Dear colleague,

Repeated non-destructive reads of one charge packet act on the amplifier noise as a comb. The white part of the variance falls as $1/N$, and the $1/f$ part approaches a $1/N$ law. For the read computed below, the coefficient of that law is smaller than independent reads would give. Below are the statement, two derivations, their assumptions, and the numbers for a white-noise-limited JFET output stage with 400 reads.

## Conventions and statement

Let $v(t)$ be the amplifier noise referred to the input, in electrons. Its spectral density $S(f)$ is two-sided: frequencies run from $-\infty$ to $\infty$, and the variance of a filtered output is the integral over that whole range. The noise model is

$$S(f)=S_0+\frac{A}{|f|},$$

with a white level $S_0$ and a flicker coefficient $A$.

One double-sampled read weights the waveform with a real function $h(t)$. This function vanishes outside $0\le t\le T$, has bounded variation, and has zero area, $\int h\,dt=0$. It is scaled so that the charge packet is read with unit gain. Read number $j$ contributes the noise

$$y_j=\int h(t-jT)\,v(t)\,dt,\qquad j=0,\dots,N-1,$$

and the single-read filter is $H_1(f)=\int h(t)e^{-2\pi i f t}dt$. The packet is the same in all reads, so the average $Y=\frac1N\sum_j y_j$ is the noise on a signal that still has unit gain. I write $V_N$ for the variance of $Y$.

The result has two parts. For every $N$,

$$V_N=\int_{-\infty}^{\infty}S(f)\,|H_1(f)|^2\,D_N(f)\,df,\qquad D_N(f)=\frac{\sin^2(\pi NfT)}{N^2\sin^2(\pi fT)},$$

where $D_N$ takes its limiting value 1 at $f=k/T$ with integer $k$. For large $N$,

$$N V_N\;\longrightarrow\;\frac1T\sum_{k\ne0}S\!\left(\frac kT\right)\left|H_1\!\left(\frac kT\right)\right|^2 .$$

The limit is written for $NV_N$ because $V_N$ itself tends to zero.

## First derivation: the comb in frequency

**The filter factor.** The average applies the weight $\frac1N\sum_j h(t-jT)$ to the noise. A delay by $jT$ multiplies a Fourier transform by $e^{-2\pi i fjT}$, so the complete filter is

$$H_N(f)=H_1(f)\,\frac1N\sum_{j=0}^{N-1}e^{-2\pi i fjT}.$$

The geometric sum is

$$\sum_{j=0}^{N-1}e^{-2\pi i fjT}=\frac{1-e^{-2\pi i NfT}}{1-e^{-2\pi i fT}}.$$

Since $|1-e^{-i\theta}|=2|\sin(\theta/2)|$, its squared modulus is $\sin^2(\pi NfT)/\sin^2(\pi fT)$. Division by $N^2$ gives $D_N$. The variance of a linear functional is the integral of $S$ times the squared modulus of its filter, which proves the first part.

**Behaviour of the integrand.** Put $G(f)=S(f)|H_1(f)|^2$. Because $h$ has zero area,

$$|H_1(f)|=\left|\int h(t)\left(e^{-2\pi i ft}-1\right)dt\right|\le 2\pi|f|\int |t\,h(t)|\,dt .$$

Near $f=0$ the white part of $G$ is therefore at most of order $f^2$, and the flicker part at most of order $|f|$. Setting $G(0)=0$ makes $G$ continuous there. At high frequency, bounded variation gives $|H_1|\le C/|f|$ with some constant $C$, so $G$ is at most of order $1/f^2$.

**Folding.** The factor $D_N$ has period $1/T$ in frequency. With $\nu=fT$, collect all frequencies that differ by multiples of $1/T$:

$$P(\nu)=\sum_{k=-\infty}^{\infty}G\!\left(\frac{\nu+k}{T}\right),\qquad |\nu|\le\tfrac12 .$$

The bound at high frequency makes this series converge uniformly, so $P$ is continuous and bounded. The variance becomes an integral over one period:

$$N V_N=\frac1T\int_{-1/2}^{1/2}P(\nu)\,F_N(\nu)\,d\nu,\qquad F_N(\nu)=\frac{\sin^2(\pi N\nu)}{N\sin^2(\pi\nu)} .$$

**Concentration.** The function $F_N$ has three properties.

1. It is nonnegative.
2. Its integral over one period is 1. The squared modulus of the geometric sum contains $N$ constant terms, its other terms integrate to zero, and the prefactor is $1/N$.
3. For $\delta\le|\nu|\le\frac12$ it is at most $1/(N\sin^2\pi\delta)$, which tends to zero at fixed $\delta>0$.

Now subtract $P(0)$ under the integral:

$$\left|\int_{-1/2}^{1/2}\left[P(\nu)-P(0)\right]F_N\,d\nu\right|\le \max_{|\nu|\le\delta}|P(\nu)-P(0)|+\frac{2\max|P|}{N\sin^2\pi\delta}.$$

Choose $\delta$ to make the first term small, then $N$ to make the second small. Hence $NV_N\to P(0)/T$. In $P(0)=\sum_kG(k/T)$ the term $k=0$ vanishes, because $G(0)=0$. This is the second part of the result.

## Second derivation: correlations between reads

This route starts from the covariance in time and obtains the limit from a product formula for the sine.

**The covariance kernel.** White noise has covariance $S_0\,\delta(t-t')$. For flicker noise the needed object is the covariance of two outputs whose weights $a(t)$ and $b(t)$ have zero area. Frullani's integral, for positive $p$ and $q$,

$$\int_0^\infty\frac{\cos pu-\cos qu}{u}\,du=\ln\frac qp,$$

turns the density $A/|f|$ into a logarithm:

$$\mathrm{Cov}\left(\int a\,v\,dt,\int b\,v\,dt\right)=-2\iint A\,a(t)\,b(t')\ln\frac{|t-t'|}{s_0}\,dt\,dt' .$$

The reference time $s_0$ drops out because the areas vanish. The factor 2 comes from the two signs of $f$.

**Counting pairs.** Let $c_m$ be the covariance of two reads that are $m$ periods apart. It depends on $|m|$ alone. Among $N$ reads there are $N-|m|$ ordered pairs with a given signed separation $m$, so

$$N V_N=\sum_{|m|<N}\left(1-\frac{|m|}N\right)c_m .$$

**The filter factor again.** In frequency language $c_m=\int S|H_1|^2\cos(2\pi fmT)\,df$. With $\theta=2\pi fT$ we need the sum $\Lambda=\sum_{|m|<N}(N-|m|)\cos m\theta$. Multiplication by $2-2\cos\theta$ replaces the triangular coefficients by minus their second difference. That difference sequence equals 2 at $m=0$, $-1$ at $m=\pm N$, and zero elsewhere. Therefore

$$(2-2\cos\theta)\,\Lambda=2-2\cos N\theta,\qquad \Lambda=\frac{\sin^2(N\theta/2)}{\sin^2(\theta/2)} .$$

Since $V_N$ carries $\Lambda/N^2$, this reproduces $D_N$ without a geometric sum.

**Decay of the correlations.** Different reads use disjoint time intervals, so white noise contributes to $c_0$ alone, with $S_0\int h^2dt$. For flicker noise and $|m|\ge2$, expand the logarithm in $s=t-t'$:

$$\ln|mT-s|=\ln(|m|T)-\frac{s}{mT}-\frac12\left(\frac{s}{mT}\right)^2+O(|m|^{-3}).$$

The constant and linear terms integrate to zero against $h(t)h(t')$. With $\mu=\int t\,h\,dt$ we have $\iint h(t)h(t')(t-t')^2dt\,dt'=-2\mu^2$, and so

$$c_m=-\frac{2\mu^2}{m^2T^2}A+O(|m|^{-3}) .$$

If $\mu\neq0$, distant reads are anticorrelated. The $c_m$ are absolutely summable, so the triangular weights may be replaced by 1 in the limit: $NV_N\to\sum_m c_m$.

**Summing the flicker part.** Add the logarithms symmetrically, for $|s|<T$:

$$\sum_{|m|\le M}\ln|s-mT|=K_M+\ln|s|+\sum_{m=1}^{M}\ln\left|1-\frac{s^2}{m^2T^2}\right| ,$$

where $K_M$ does not depend on $s$ and drops out by zero area. Euler's product $\sin\pi x=\pi x\prod_{m\ge1}(1-x^2/m^2)$ sums the rest to $\ln|\sin(\pi s/T)|$ plus a constant. The singularities at $s=0,\pm T$ are logarithmic and thus integrable. Hence

$$\sum_m c_m^{\rm flicker}=-2\iint A\,h(t)h(t')\ln\left|2\sin\frac{\pi(t-t')}{T}\right|dt\,dt' .$$

Since $|1-e^{2\pi i x}|=2|\sin\pi x|$, the real part of $-\ln(1-z)=\sum_{k\ge1}z^k/k$ on the unit circle gives

$$-\ln|2\sin\pi x|=\sum_{k=1}^\infty\frac{\cos2\pi kx}{k},$$

with convergence in the mean-square sense, which suffices under the integral with the bounded autocorrelation of $h$. Each cosine produces $|H_1(k/T)|^2$, so

$$\sum_m c_m^{\rm flicker}=2\sum_{k=1}^\infty\frac{A}{k}\left|H_1\!\left(\frac kT\right)\right|^2=\frac1T\sum_{k\ne0}\frac{AT}{|k|}\left|H_1\!\left(\frac kT\right)\right|^2 .$$

The factor $AT/|k|$ is the flicker density at $f=k/T$.

**Summing the white part.** On the interval $0\le t\le T$ the Fourier coefficients of $h$ are $H_1(k/T)/T$. Parseval's theorem gives

$$S_0\int_0^T h^2\,dt=\frac1T\sum_{k\neq0}S_0\left|H_1\!\left(\frac kT\right)\right|^2,$$

where $k=0$ is absent because $H_1(0)=0$. Adding the two parts gives the stated limit.

## What each route assumes

Both routes assume a linear readout with the same weight and gain in every read, a constant period $T$, a packet that does not change between reads, and zero area of $h$. Both use second moments, so neither needs Gaussian noise.

The first route also assumes that $G(f)\to0$ as $f\to0$, and that the folded function $P(\nu)$ is bounded, and continuous at $\nu=0$. White plus $1/f$ noise satisfies these conditions, and the argument carries over to any other spectrum that does. It does not use the fact that $h$ fits inside one period, so it also covers overlapping weights of finite duration.

A stationary sinusoid lies outside its continuity premise. Take amplitude $a$, random phase and frequency $k/T$. The variance after averaging is $\frac12a^2|H_1(k/T)|^2$ for every $N$, because $D_N=1$ there. Averaging does not reduce such a line.

The second route assumes the specific covariance: a delta function plus a logarithm. It also uses the confinement of $h$ to one period, both for the independence of the white contributions and for Parseval's theorem. In return it shows the correlations between reads, and it gives the rate of approach to the limit. Subtracting the two sums gives

$$N V_N-\sum_m c_m=-\sum_{|m|\ge N}c_m-\frac1N\sum_{|m|<N}|m|\,c_m .$$

For $\mu\neq0$ the last term dominates at large $N$ and equals $4\mu^2A\ln N/(NT^2)$ to leading order. The limit is then approached from above.

## Your output stage

**A concrete read.** Let the reference level be averaged over the first half of the period and the signal level over the second half. Then $h=-2/T$ in the first half and $h=+2/T$ in the second, and

$$|H_1(f)|^2=\frac{4\sin^4(\pi fT/2)}{(\pi fT/2)^2} .$$

At $f=k/T$ this is $16/(\pi^2k^2)$ for odd $k$ and zero for nonzero even $k$. The sums over positive odd $k$ are $\sum k^{-2}=\pi^2/8$ and $\sum k^{-3}=\frac78\zeta(3)$, with $\zeta$ the Riemann zeta function. Both signs of $k$ count, so

$$N V_N\longrightarrow\frac{4S_0}{T}+\frac{28\,\zeta(3)}{\pi^2}A .$$

For white noise the first term holds at every $N$, because the reads are then uncorrelated.

**Flicker noise at finite $N$.** Integrating the logarithmic kernel over the rectangles turns it into a fourth difference. With $\varphi(x)=x^2\ln|x|$, $\varphi(0)=0$ and $n=2|m|$,

$$\frac{c_m}{A}=\varphi(n+2)-4\varphi(n+1)+6\varphi(n)-4\varphi(n-1)+\varphi(n-2)$$

for the flicker part. The quadratic terms of the twice-integrated logarithm vanish in this difference. At $m=0$ it gives the single-read value $c_0/A=8\ln2$. For neighbouring reads the correlation coefficient $c_1/c_0$ is −0.132.

The ratio of the limiting $NV_N$ to the single-read variance is, for flicker noise alone,

$$\frac{7\,\zeta(3)}{2\pi^2\ln2},$$

which is 0.615. Independent reads would give 1. The negative correlations account for the difference.

**Model numbers.** The stage is a model with these assumed parameters:

- a read period $T$ of 20 µs;
- a white level $S_0$ of (0.004 electrons)² per hertz, two-sided;
- a corner frequency $f_c$ of 2000 Hz, defined by $A=S_0f_c$.

The single-read flicker-to-white variance ratio is $2f_cT\ln2$, here 0.0555. It is below 1, which is the sense in which this stage is white-noise-limited. The table uses the finite sum over $c_m$ for the third row and the comb limit for the last.

| Case | White variance (electrons²) | Flicker variance (electrons²) | Total rms noise (electrons) |
|---|---:|---:|---:|
| One read | 3.20 | 0.177 | 1.84 |
| 400 reads, if independent | 0.00800 | 4.44 × 10⁻⁴ | 0.0919 |
| 400 reads, finite sum | 0.00800 | 2.74 × 10⁻⁴ | 0.09096 |
| 400 reads, comb limit | 0.00800 | 2.73 × 10⁻⁴ | 0.09096 |

The finite-sum total variance exceeds the comb limit by 0.020 percent. For this model the limit formula therefore gives the variance to better than one part in a thousand.

**Choosing the period.** Let the total time $t_{\rm tot}=NT$ be fixed. With $S_0$ and $A$ independent of $T$, the limiting variance is

$$V_N\simeq\frac{1}{t_{\rm tot}}\left[4S_0+\frac{28\,\zeta(3)}{\pi^2}AT\right] .$$

The white term depends on the total time alone. Halving $T$ and doubling $N$ halves the flicker term. In your stage the bracket's second term is 0.0341 of the first, so this fraction bounds the relative variance reduction available from shorter periods at fixed total time.

**Where to look for interference.** The comb teeth that this read passes lie at odd multiples of $1/T$, which is 50 kHz. The nearest zeros of $D_N$ lie $1/(NT)$ to either side of a tooth, a distance of 125 Hz. A sinusoid of amplitude $a$ and random phase at $f=1/T$ leaves a variance $(8/\pi^2)\,a^2$ after any number of reads. A change of $T$ that puts the sinusoid on a zero of $D_N$ removes its contribution to the average.

The curves for one read and for the average of four reads meet at the tooth $fT=1$, and both vanish at $fT=2$. They show the squared filter $|H_1|^2D_N$ of this read against $fT$, with $N=4$ chosen to keep the tooth wide enough to see. The zeros of $D_4$ nearest the tooth lie at $fT=3/4$ and $fT=5/4$, where a single read still passes noise.

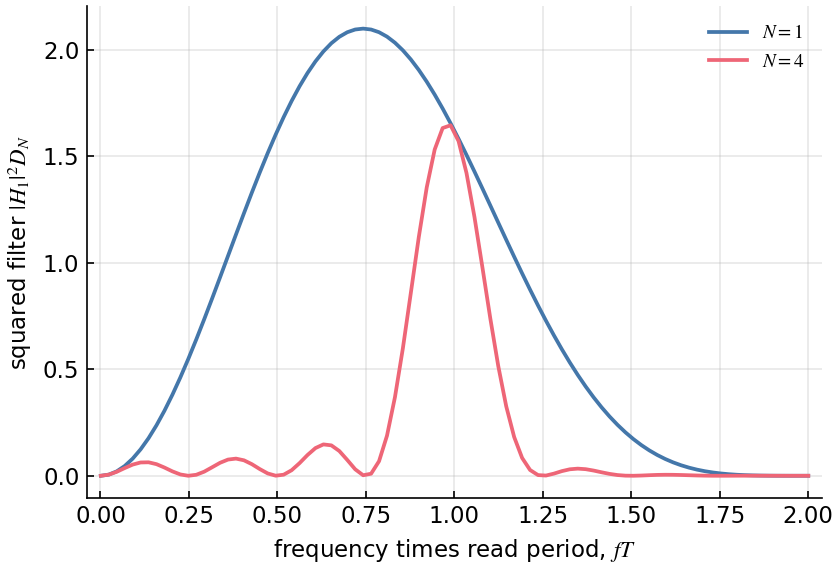

